**Anisotropy gap and thermal order of a ferromagnetic monolayer**

**Problem**

A ferromagnetic monolayer is modelled as a honeycomb lattice of spins with

H = −J Σ⟨ij⟩ S_i·S_j − K Σ_i (S_i^z)², J, K > 0,

each nearest-neighbour bond counted once, spins in units of ħ. Assumed model parameters: S = 1.5, J = 2 meV, K = 0.15 meV, lattice constant a = 0.7 nm. Temperature: T = 10 K.

(a) Find the one-magnon gap Δ.
(b) Find the fractional loss of magnetization δ = (M₀ − M)/M₀, where M₀ is the saturation value.
(c) Repeat (b) for an assumed K′ = 0.0015 meV.

Premises for (b) and (c): independent magnons; lower branch alone, with its small-k form used at all k.

**Solution**

*Gap.* The state with all S^z = S minimizes every term of H, so it is a ground state. Lower one spin to S − 1:

- Anisotropy cost: K[S² − (S−1)²] = (2S−1)K.
- Exchange cost: JS per bond, 3JS in all.
- Hopping amplitude to each neighbour: −JS.

With γ_k the sum of exp(ik·d) over the three neighbour vectors d, diagonalizing in the two sublattices gives

E±(k) = (2S−1)K + JS(3 ± |γ_k|).

Since |γ_k| ≤ 3, with equality at k = 0, the minimum is

Δ = (2S−1)K = 2 × 0.15 meV = 0.300 meV.

No expansion in 1/S was made, so this one-magnon gap is exact for H.

*Stiffness.* For small k, |γ_k| ≈ 3 − a²k²/4. Hence E₋ ≈ Δ + Dk², with

D = JSa²/4 = 0.367 meV nm².

*Spin density.* Two spins per cell of area √3a²/2:

n = 4/(√3a²) = 4.71 nm⁻².

*Magnetization.* Each magnon lowers the total S^z by 1, and saturation corresponds to nS per area. Therefore

δ = (1/nS) ∫₀^∞ (k dk/2π) / {exp[(Δ + Dk²)/k_BT] − 1}.

Substitute y = Dk²/k_BT, so k dk = (k_BT/2D) dy. The integral over y of 1/[exp(y + Δ/k_BT) − 1] is −ln[1 − exp(−Δ/k_BT)]. Thus

δ = −A ln[1 − exp(−Δ/k_BT)], A = k_BT/(4πDnS).

The logarithm is negative, so δ > 0: the magnetization falls.

*Numbers for (b).*

- k_BT = 0.862 meV
- Δ/k_BT = 0.348
- A = 0.862 meV / (4π × 0.367 meV nm² × 4.71 nm⁻² × 1.5) = 0.0264
- δ = 3.23 %

*Check of the small-k form.* Summing both branches E± over the full Brillouin zone, still with independent magnons, gives 3.37 %. The two results agree within a tenth of their value.

*Smaller gap (c).* Δ′ = (2S−1)K′ = 0.00300 meV, and the same formula gives δ′ = 14.9 %.

*Limit.* For Δ ≪ k_BT, 1 − exp(−Δ/k_BT) ≈ Δ/k_BT, so

δ ≈ A ln(k_BT/Δ).

At fixed T > 0 this diverges logarithmically as Δ → 0. Since the premises then give no finite δ, they cannot describe an ordered state at Δ = 0.

The plot below shows δ from the formula used in (b) and (c), together with this limiting form, against Δ on a logarithmic axis, at fixed T = 10 K, S = 1.5 and J = 2 meV. The two curves merge into one straight rise towards small Δ and are indistinguishable at Δ′, while at the gap of (b) the limiting form already lies visibly too low.

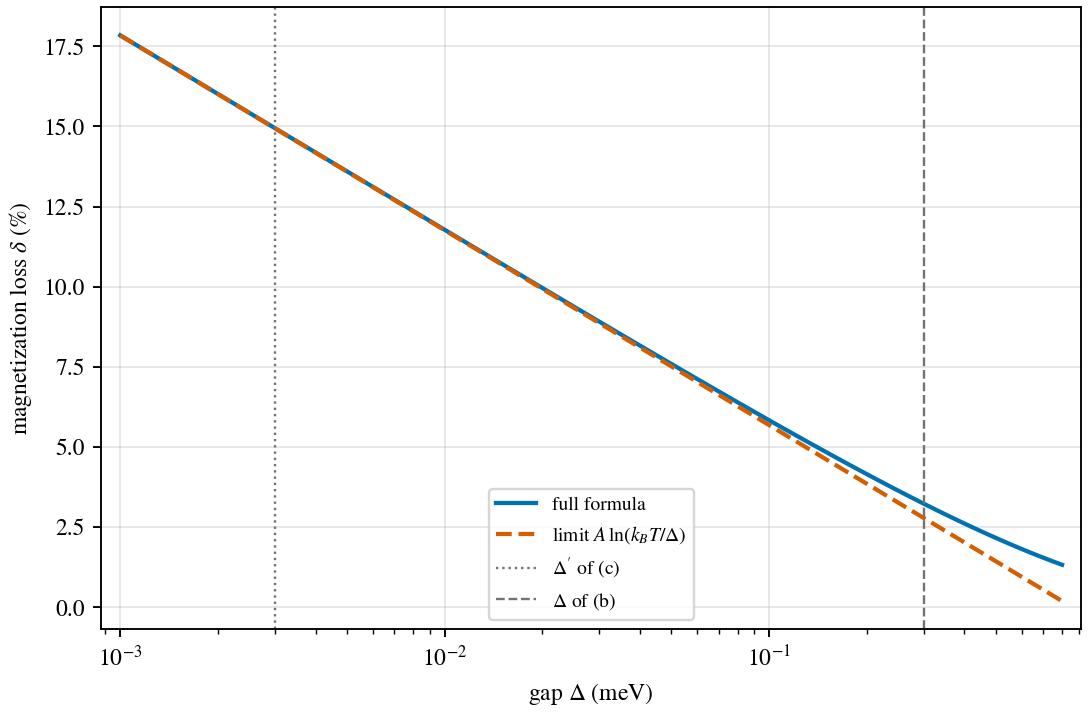

**Answers:** (a) Δ = 0.300 meV; (b) δ = 3.23 %; (c) δ′ = 14.9 %.